\section*{Resolution limit of a grating under partially coherent illumination}

\textbf{Conventions.} $\lambda$ is the vacuum wavelength and $\mathrm{NA}$ the numerical aperture of the objective. The illumination is a uniform disc centred on the axis, with coherence factor $\sigma=\mathrm{NA}_{\rm cond}/\mathrm{NA}>0$. Its points are mutually incoherent. The grating has pitch $p$ and is periodic along $x$.

\textbf{Premises.} The field is scalar. The pupil transmits 1 inside its rim and 0 outside. The image is in focus and free of aberrations. The complex order amplitudes $a_m$ do not depend on the angle of incidence. Image coordinates are referred to the object, so the magnification drops out.

\textbf{Definition.} The resolution limit $p_{\min}$ is the pitch with two properties: the image is uniform for every $p\le p_{\min}$, and it is modulated for pitches immediately above $p_{\min}$.

\subsection*{Problem 1. Orders in the pupil}

Scale transverse direction cosines (times refractive index) by $\mathrm{NA}$, so that the pupil is the unit disc. A source point sends its zeroth order to the pupil point $\mathbf s$. Where do the other orders land?

\textbf{Solution.} The grating adds $m\lambda/p$ to the $x$ component of the index-weighted direction cosine. Division by $\mathrm{NA}$ gives the position
\begin{equation}
\mathbf s_m=\mathbf s+m g\,\hat{\mathbf x},\qquad g=\frac{\lambda}{p\,\mathrm{NA}},\qquad |\mathbf s|\le\sigma .
\label{eq:orders}
\end{equation}
Order $m$ passes the objective if $|\mathbf s_m|\le1$. A small pitch means a large $g$.

\subsection*{Problem 2. What carries the contrast}

Sum the image over the source and find the coefficient of the fundamental $e^{2\pi i x/p}$.

\textbf{Solution.} One source point gives a coherent sum of the orders that pass. The phase factor due to $\mathbf s$ is common to all of them and drops out of the squared modulus. Intensities of different source points add, so up to a constant factor
\begin{equation}
I(x)=\sum_{m,n}a_m a_n^{*}\,T_{mn}\,e^{2\pi i(m-n)x/p},
\label{eq:image}
\end{equation}
where $T_{mn}$ is the area of the set of $\mathbf s$ with
\begin{equation}
|\mathbf s|\le\sigma,\qquad |\mathbf s_m|\le1,\qquad |\mathbf s_n|\le1 .
\end{equation}
Terms with $m=n$ are uniform. Modulation therefore needs two different orders that pass together from a set of source points of nonzero area.

Take a symmetric grating, $a_{-m}=a_m$. Inversion $\mathbf s\to-\mathbf s$ gives $T_{0,-1}=T_{10}$. If the pairs $(1,0)$ and $(0,-1)$ are the ones that contribute to the fundamental, its coefficient is
\begin{equation}
c_1=\left(a_1a_0^*+a_0a_1^*\right)T_{10}=2\,\mathrm{Re}(a_1a_0^*)\,T_{10}.
\label{eq:c1}
\end{equation}
From here on $\mathrm{Re}(a_1a_0^*)\ne0$ is a premise. Without it the two pairs cancel.

\subsection*{Problem 3. The limit for $0<\sigma\le1$}

Find $p_{\min}$ when the source disc lies inside the pupil.

\textbf{Solution.} \emph{No contrast for $g\ge1+\sigma$.} For $m\ne0$ the triangle inequality gives
\begin{equation}
|\mathbf s_m|\ge|m|g-|\mathbf s|\ge g-\sigma\ge1 .
\end{equation}
Equality throughout holds at most at one point $\mathbf s$ for each of $m=\pm1$, which has no area. Only the zeroth order contributes, and the image is uniform for any grating.

\emph{Contrast for $g$ just below $1+\sigma$.} Take $\mathbf s=(-\sigma+\eta,0)$ with small $\eta>0$ and $\eta<1+\sigma-g$. Then $|\mathbf s|<\sigma\le1$ and $|\mathbf s_1|=|g-\sigma+\eta|<1$. The inequalities are strict, so they hold in a neighbourhood of $\mathbf s$, and $T_{10}>0$.

If also $g>(1+\sigma)/2$, orders with $|m|\ge2$ have $|\mathbf s_m|\ge2g-\sigma>1$ and are blocked. Equation \eqref{eq:c1} then applies and $c_1\ne0$. Hence the limit is $g=1+\sigma$:
\begin{equation}
p_{\min}=\frac{\lambda}{\mathrm{NA}\,(1+\sigma)},\qquad 0<\sigma\le1 .
\label{eq:low}
\end{equation}

\subsection*{Problem 4. The limit for $\sigma>1$}

The source disc now overfills the pupil; the condenser aperture $\sigma\,\mathrm{NA}$ must not exceed the refractive index of the medium. Does the limit keep falling?

\textbf{Solution.} \emph{No contrast for $g\ge2$.} Two different orders are separated by $|m-n|g\ge2$. Two points of the unit disc are at most 2 apart, and they reach 2 only at opposite ends of a diameter. Thus $T_{mn}=0$ for all $m\ne n$, whatever the size of the source.

\emph{Contrast for $g<2$.} The point $\mathbf s=(-g/2,0)$ gives $|\mathbf s|=|\mathbf s_1|=g/2<1<\sigma$. The inequalities are again strict, so $T_{10}>0$. For a grating with the three orders $-1,0,1$, equation \eqref{eq:c1} gives $c_1\ne0$. Hence
\begin{equation}
p_{\min}=\frac{\lambda}{2\,\mathrm{NA}},\qquad \sigma>1 .
\label{eq:high}
\end{equation}
Both cases combine into
\begin{equation}
p_{\min}=\frac{\lambda}{\mathrm{NA}\,\bigl[1+\min(\sigma,1)\bigr]} .
\end{equation}

\subsection*{Problem 5. How the overlap vanishes}

Compute $A=T_{10}$ for $\sigma\le1$ and $1-\sigma<g<1+\sigma$. Find its behaviour near the limit for $\sigma=1$.

\textbf{Solution.} Since $\sigma\le1$, the condition $|\mathbf s|\le1$ is already met. $A$ is the common area of a disc of radius $\sigma$ and a disc of radius 1 whose centres are $g$ apart. The common chord lies at signed distances $d_1$ from the source centre and $d_2$ from the other centre, with half-length $h$:
\begin{equation}
d_1=\frac{g^2+\sigma^2-1}{2g},\qquad d_2=\frac{g^2+1-\sigma^2}{2g},\qquad h=\sqrt{\sigma^2-d_1^2}.
\end{equation}
These follow from $d_1+d_2=g$ and $\sigma^2-d_1^2=1-d_2^2$. A circular segment of radius $r$ beyond a chord at signed distance $d$ has area
\begin{equation}
\int_d^r2\sqrt{r^2-v^2}\,dv=r^2\arccos\frac dr-d\sqrt{r^2-d^2}.
\end{equation}
The two segments add up to
\begin{equation}
A=\sigma^2\arccos\frac{d_1}{\sigma}+\arccos d_2-g\,h .
\end{equation}
At $g=1+\sigma$ one has $d_1=\sigma$, $d_2=1$, $h=0$, so $A=0$, as Problem 3 requires. For $\sigma=1$,
\begin{equation}
A=2\arccos\frac g2-g\sqrt{1-\frac{g^2}{4}},\qquad \frac{dA}{dg}=-2\sqrt{1-\frac{g^2}{4}} .
\label{eq:A1}
\end{equation}
Put $g=2-\varepsilon$. Then $dA/d\varepsilon=2\sqrt{\varepsilon-\varepsilon^2/4}$, and integration from $\varepsilon=0$ gives to leading order
\begin{equation}
A\simeq\frac43\,\varepsilon^{3/2},\qquad \varepsilon=2\left(1-\frac{p_{\min}}{p}\right).
\end{equation}
The overlap, and with it $c_1$, goes continuously to zero at the limit.

\subsection*{Problem 6. Contrast of a two-level line array at $\sigma=1$}

Lines of width $p/2$ have complex reflection amplitude $r_c$, and the spaces have $r_d$. Find the contrast $C=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$ for $1<g<2$.

\textbf{Solution.} With $x=0$ at the centre of a line, the Fourier coefficients are
\begin{equation}
a_0=\frac{r_c+r_d}{2},\qquad a_{\pm1}=\frac{r_c-r_d}{\pi}.
\end{equation}
Let $R_c=|r_c|^2$ and $R_d=|r_d|^2$. The cross terms in $(r_c-r_d)(r_c+r_d)^*$ are imaginary, so
\begin{equation}
\mathrm{Re}(a_1a_0^*)=\frac{R_c-R_d}{2\pi}.
\end{equation}
The premise of Problem 2 thus reads $R_c\ne R_d$, whatever the relative phase $\delta$ of the two amplitudes.

For $g>1$, orders with $|m|\ge2$ are blocked by Problem 3. Orders $1$ and $-1$ are $2g>2$ apart and do not pass together. The remaining areas are $T_{00}=\pi$ and $T_{11}=T_{-1,-1}=T_{10}=A$. With $w=A/\pi$, equation \eqref{eq:image} becomes
\begin{equation}
\frac{I(x)}{\pi}=\frac{|r_c+r_d|^2}{4}+\frac{2w}{\pi^2}|r_c-r_d|^2+\frac{2w}{\pi}(R_c-R_d)\cos\frac{2\pi x}{p}.
\end{equation}
The cosine runs between $-1$ and $1$, so
\begin{equation}
C=\frac{2w\,|R_c-R_d|/\pi}{|r_c+r_d|^2/4+2w\,|r_c-r_d|^2/\pi^2},
\label{eq:C}
\end{equation}
\begin{equation}
|r_c\pm r_d|^2=R_c+R_d\pm2\sqrt{R_cR_d}\cos\delta .
\end{equation}

\subsection*{Problem 7. Copper damascene lines}

A reflected-light microscope views copper lines inlaid in a dielectric, in air, at $\lambda=$ 405 nm with $\mathrm{NA}=$ 0.95 and $\sigma=$ 1. The array is modelled as in Problem 6, with equal lines and spaces and the assumed values $R_c=$ 0.5 for copper, $R_d=$ 0.1 for the dielectric and $\delta=$ 1 rad.

(a) Find $p_{\min}$. (b) Find the contrast at pitches of 220, 240 and 300 nm. (c) Find the pitch at which the contrast reaches an assumed detection threshold $C_t=$ 0.1. (d) How far may $\sigma$ be reduced before the 220 nm array loses its contrast?

\textbf{Solution.} (a) Equation \eqref{eq:low} with $\sigma=1$ gives
\begin{equation}
p_{\min}=\frac{\lambda}{2\,\mathrm{NA}},
\end{equation}
which is 213.2 nm, or a line width of 106.6 nm. The reflectances enter this limit through the condition $R_c\ne R_d$ alone, which the assumed values meet.

(b) Each pitch gives $g=\lambda/(p\,\mathrm{NA})$ between 1 and 2. Equations \eqref{eq:A1} and \eqref{eq:C} then yield the contrast of the model array:

\begin{center}
\begin{tabular}{ccc}
pitch (nm) & $g$ & $C$ \\ \hline
220 & 1.94 & 0.00791 \\
240 & 1.78 & 0.0526 \\
300 & 1.42 & 0.204
\end{tabular}
\end{center}

(c) By \eqref{eq:C}, $C$ rises with $w$, and by \eqref{eq:A1}, $w$ falls with $g$. The equation $C=C_t$ therefore has at most one root in $1<g<2$. It lies at $g=$ 1.65, which is a pitch of 258 nm. For this model and threshold the detectable pitch is larger than $p_{\min}$ by a factor of 1.21.

The contrast of the model array is compared with the threshold $C_t=$ 0.1 as the pitch varies, with $\lambda=$ 405 nm, $\mathrm{NA}=$ 0.95, $\sigma=$ 1, $R_c=$ 0.5, $R_d=$ 0.1 and $\delta=$ 1 rad held fixed. The curve leaves zero continuously at $p_{\min}$ and reaches the threshold only at the larger pitch of 258 nm. Between these two pitches the image is modulated, but its contrast stays below $C_t$.

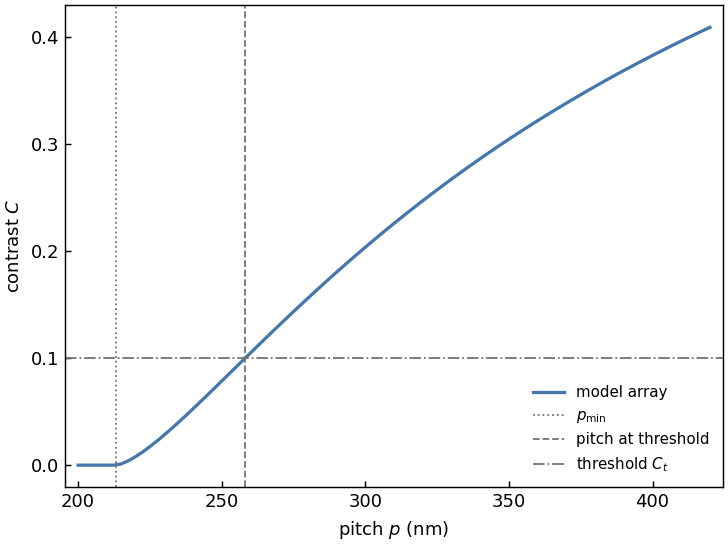

(d) For $\sigma\le1$, the condition $p>p_{\min}$ solved for $\sigma$ reads
\begin{equation}
\sigma>\frac{\lambda}{p\,\mathrm{NA}}-1 .
\end{equation}
At a pitch of 220 nm the right side is 0.938. When $\sigma$ is lowered to this value, the first orders leave the pupil for every source point except a set without area, and the image becomes uniform.